# Nucleation in a small closed box: when a supersaturated vapour has no nucleus

A cluster growing in a closed box uses up the vapour that feeds it. This page derives the clusters that can be in equilibrium at fixed molecule number $N$, volume $V$ and temperature $T$, and the box size below which there are none.

## Premises and conventions

1. The box holds $N$ molecules. At most one cluster is present, with $n$ molecules, and $n$ is treated as continuous on $0\le n<N$.
2. The vapour is an ideal gas of $N-n$ molecules.
3. The volume of the condensed molecules is set to zero in the volume balance and in the pressure–volume term of the liquid. The vapour therefore fills $V$, and the bulk liquid has a Helmholtz free energy per molecule equal to its chemical potential.
4. The cluster is a sphere of radius $r$ with the bulk volume per molecule $v$, so $\tfrac{4\pi}{3}r^3=nv$. Its surface tension $\gamma$ does not depend on $r$.
5. $p_e$ is the vapour pressure over a flat liquid surface at $T$, and $\mu_e$ is the common chemical potential of liquid and vapour there.

Define the number of vapour molecules that would saturate the box, and the initial supersaturation:

$$N_e=\frac{p_eV}{kT},\qquad S=\frac{N}{N_e}>1 .$$

Fixed $S$ and $T$ mean fixed overall density $N/V$. "System size" below means $N$ at fixed $S$ and $T$.

## Free energy of the box

An ideal vapour of $M$ molecules has $\mu(M)=\mu_e+kT\ln(M/N_e)$. Since $\mu=(\partial F/\partial M)_{V,T}$ and $F=0$ for an empty box, integration gives

$$F_{\rm vap}(M)=M\mu_e+MkT\left[\ln\frac{M}{N_e}-1\right].$$

The cluster contributes $n\mu_e+4\pi r^2\gamma$. Add this to $F_{\rm vap}(N-n)$ and subtract $F_{\rm vap}(N)$. The terms in $\mu_e$ cancel:

$$\frac{\Delta F(n)}{kT}=(N-n)\ln\left(1-\frac nN\right)-n\ln S+n+\frac{4\pi r^2\gamma}{kT}.$$

From premise 4, $dr/dn=v/(4\pi r^2)$, hence $d(4\pi r^2\gamma)/dn=2\gamma v/r$. Differentiating the other terms gives $-\ln(1-n/N)-\ln S$, so

$$\frac{1}{kT}\frac{d\Delta F}{dn}=\frac{2\gamma v}{rkT}-\ln\frac{(N-n)kT}{p_eV}.$$

The extrema therefore satisfy

$$\boxed{\ln\frac{(N-n)kT}{p_eV}=\frac{2\gamma v}{rkT}}$$

This is the Kelvin equation for the pressure $(N-n)kT/V$ that is left after the cluster has formed.

## Counting the solutions

Let $x=n/N$ and collect the material parameters in one pure number:

$$b=\frac{2\gamma v}{kT}\left(\frac{4\pi}{3v}\right)^{1/3},\qquad \frac{2\gamma v}{rkT}=b\,n^{-1/3}.$$

With $\beta=bN^{-1/3}$, multiplying the extremum condition by $x^{1/3}$ gives

$$h(x)\equiv x^{1/3}\ln[S(1-x)]=\beta .$$

The left side depends on $S$ alone, and the system size enters through $\beta$. Its slope is

$$h'(x)=x^{-2/3}\left[\tfrac13\ln[S(1-x)]-\frac{x}{1-x}\right].$$

The bracket falls steadily from $\tfrac13\ln S>0$ at $x=0$ to $-\infty$ as $x\to1$. So $h$ rises from zero to a single maximum at some $x_m$ and then falls, passing zero at $x=1-1/S$. In the same notation,

$$\frac{1}{kT}\frac{d\Delta F}{dn}=x^{-1/3}\,[\beta-h(x)].$$

Three cases follow.

- **$\beta<h(x_m)$:** there are two extrema. $\Delta F$ rises up to the smaller one, $n^*$, falls to the larger one, $n_s$, and rises again. Thus $n^*$ is the critical cluster (a maximum) and $n_s$ is a cluster stable against small changes of $n$ (a local minimum).
- **$\beta=h(x_m)$:** the two merge into a horizontal inflection.
- **$\beta>h(x_m)$:** $\Delta F$ rises at every $n>0$. No nucleus exists, and the supersaturated vapour is called *superstable*.

As $N\to\infty$ at fixed $S$, $\beta\to0$ and the smaller root has $x\to0$. The critical cluster then tends to the open-system value $n^*_\infty=(b/\ln S)^3$. In a finite box $\ln[S(1-x)]<\ln S$, so $n^*>n^*_\infty$.

## The merging point

Setting $h'=0$ gives $\ln[S(1-x_m)]=3x_m/(1-x_m)$. At merging, the left side also equals $2\gamma v/(rkT)$, so

$$\boxed{\frac{3n}{N-n}=\frac{2\gamma v}{rkT}}$$

To solve for $x_m$, put $y=1/(1-x_m)$. The condition becomes $3(y-1)=\ln S-\ln y$, or $3y\,e^{3y}=3e^3S$. With the principal branch $W$ of the Lambert function, defined by $We^W=z$,

$$x_m=1-\frac{3}{W(3e^3S)} .$$

Then $h(x_m)=3x_m^{4/3}/(1-x_m)$, and $\beta=h(x_m)$ gives the smallest system that has a nucleus:

$$\boxed{N_{\min}=\left[\frac{b\,(1-x_m)}{3x_m^{4/3}}\right]^3}$$

For $N<N_{\min}$ the vapour is superstable.

## A local minimum need not be the lowest state

Just above $N_{\min}$ the cluster $n_s$ exists, but its free energy can still exceed that of the uniform vapour. To find where the order changes, write

$$\frac{\Delta F}{NkT}=\tfrac32x^{2/3}[\beta-k_S(x)],$$

$$k_S(x)=\tfrac23x^{-2/3}\,[x\ln S-x-(1-x)\ln(1-x)].$$

A cluster state lies below the uniform vapour if $\beta$ is less than the maximum of $k_S$. Differentiation gives

$$k_S'(x)=\tfrac29x^{-2/3}[\ln S-q(x)],$$

$$q(x)=-2-\frac{2+x}{x}\ln(1-x)=\sum_{j\ge1}\left(\frac{2}{j+1}+\frac1j\right)x^j .$$

All coefficients are positive, so $q$ rises from 0 to $\infty$ on $0<x<1$. The maximum of $k_S$ is therefore at the single root $x_c$ of $q(x_c)=\ln S$. If $\beta=k_S(x_c)$, then $\Delta F$ touches zero at a minimum, which must also satisfy $\beta=h(x_c)$. Hence

$$N_{\rm co}=\left[\frac{b}{h(x_c)}\right]^3 .$$

This threshold is the larger one. At $x_m$,

$$\ln S=\frac{3x_m}{1-x_m}-\ln(1-x_m)=\sum_{j\ge1}\left(3+\frac1j\right)x_m^j>q(x_m),$$

so $x_m<x_c$. Since $h$ has its single maximum at $x_m$, $h(x_c)<h(x_m)$ and $N_{\rm co}>N_{\min}$.

| System size | State |
|---|---|
| $N<N_{\min}$ | No nucleus; vapour superstable |
| $N_{\min}<N<N_{\rm co}$ | Nucleus exists; cluster $n_s$ metastable |
| $N>N_{\rm co}$ | Nucleus exists; cluster $n_s$ has the lowest free energy |

Thus $N_{\min}$ is the minimum size for a nucleus and a locally stable cluster, while $N_{\rm co}$ is the minimum size for phase separation as the state of lowest free energy.

## Numerical illustration: methane in a molecular-dynamics box

Take 500 methane molecules at 110 K and $S=$ 3. The model parameters are assumed: $\gamma=$ 0.013 J/m², $v=$ 0.063 nm³ and $p_e=$ 90 kPa. The results are those of this model.

The density follows from $V=NkT/(Sp_e)$, which gives a cubic box with an edge of 14.1 nm. If all molecules condensed, they would occupy a fraction 0.011 of the box, which premise 3 sets to zero.

The parameters give $b=$ 4.37. The merging point is at $x_m=$ 0.221, and the equal-free-energy point is at $x_c=$ 0.409. The two thresholds are

- $N_{\min}=$ 617,
- $N_{\rm co}=$ 1090.

The box of 500 molecules lies below both. Larger boxes at the same density and temperature give:

| $N$ | $n^*$ | $\Delta F(n^*)/kT$ | $n_s$ | $\Delta F(n_s)/kT$ |
|---|---|---|---|---|
| 500 | none | – | none | – |
| 800 | 88.1 | 38.0 | 280 | 28.9 |
| 2000 | 69.4 | 35.7 | 962 | −137 |

The open-system critical size at this supersaturation is 62.9 molecules, less than either $n^*$ in the table.

The plot below shows $\Delta F/(NkT)$ against the cluster fraction $x=n/N$ for five system sizes, with $S=$ 3 and $T=$ 110 K held fixed. The curve for 500 molecules rises throughout, and at $N_{\min}$ it has a horizontal inflection. For 800 molecules there is a local minimum above the uniform vapour; at $N_{\rm co}$ the minimum touches zero, and for 2000 molecules it lies below.

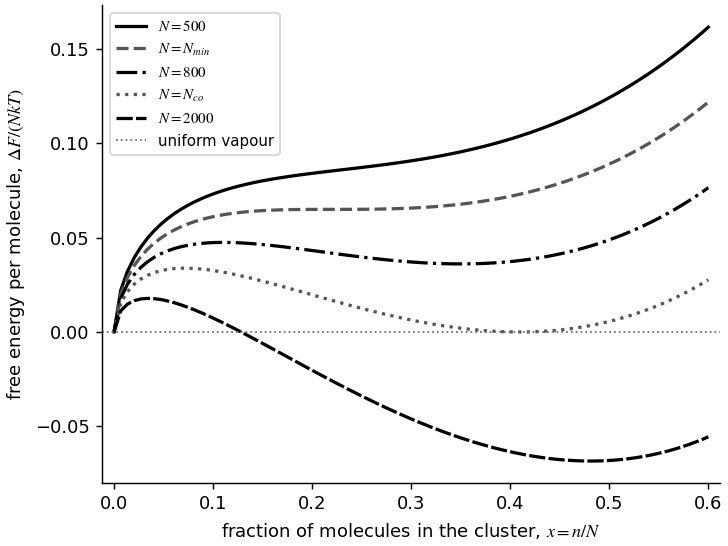

The supersaturation needed to give the box of 500 molecules a nucleus follows from the merging condition. First solve $3x^{4/3}/(1-x)=bN^{-1/3}$ for $x$, then use $S=e^{3x/(1-x)}/(1-x)$. Both expressions increase with $x$, so the threshold is unique: $S=$ 3.19. At the chosen $S=$ 3 the vapour is supersaturated but superstable, so waiting longer cannot carry this model box over a nucleation barrier: it has none.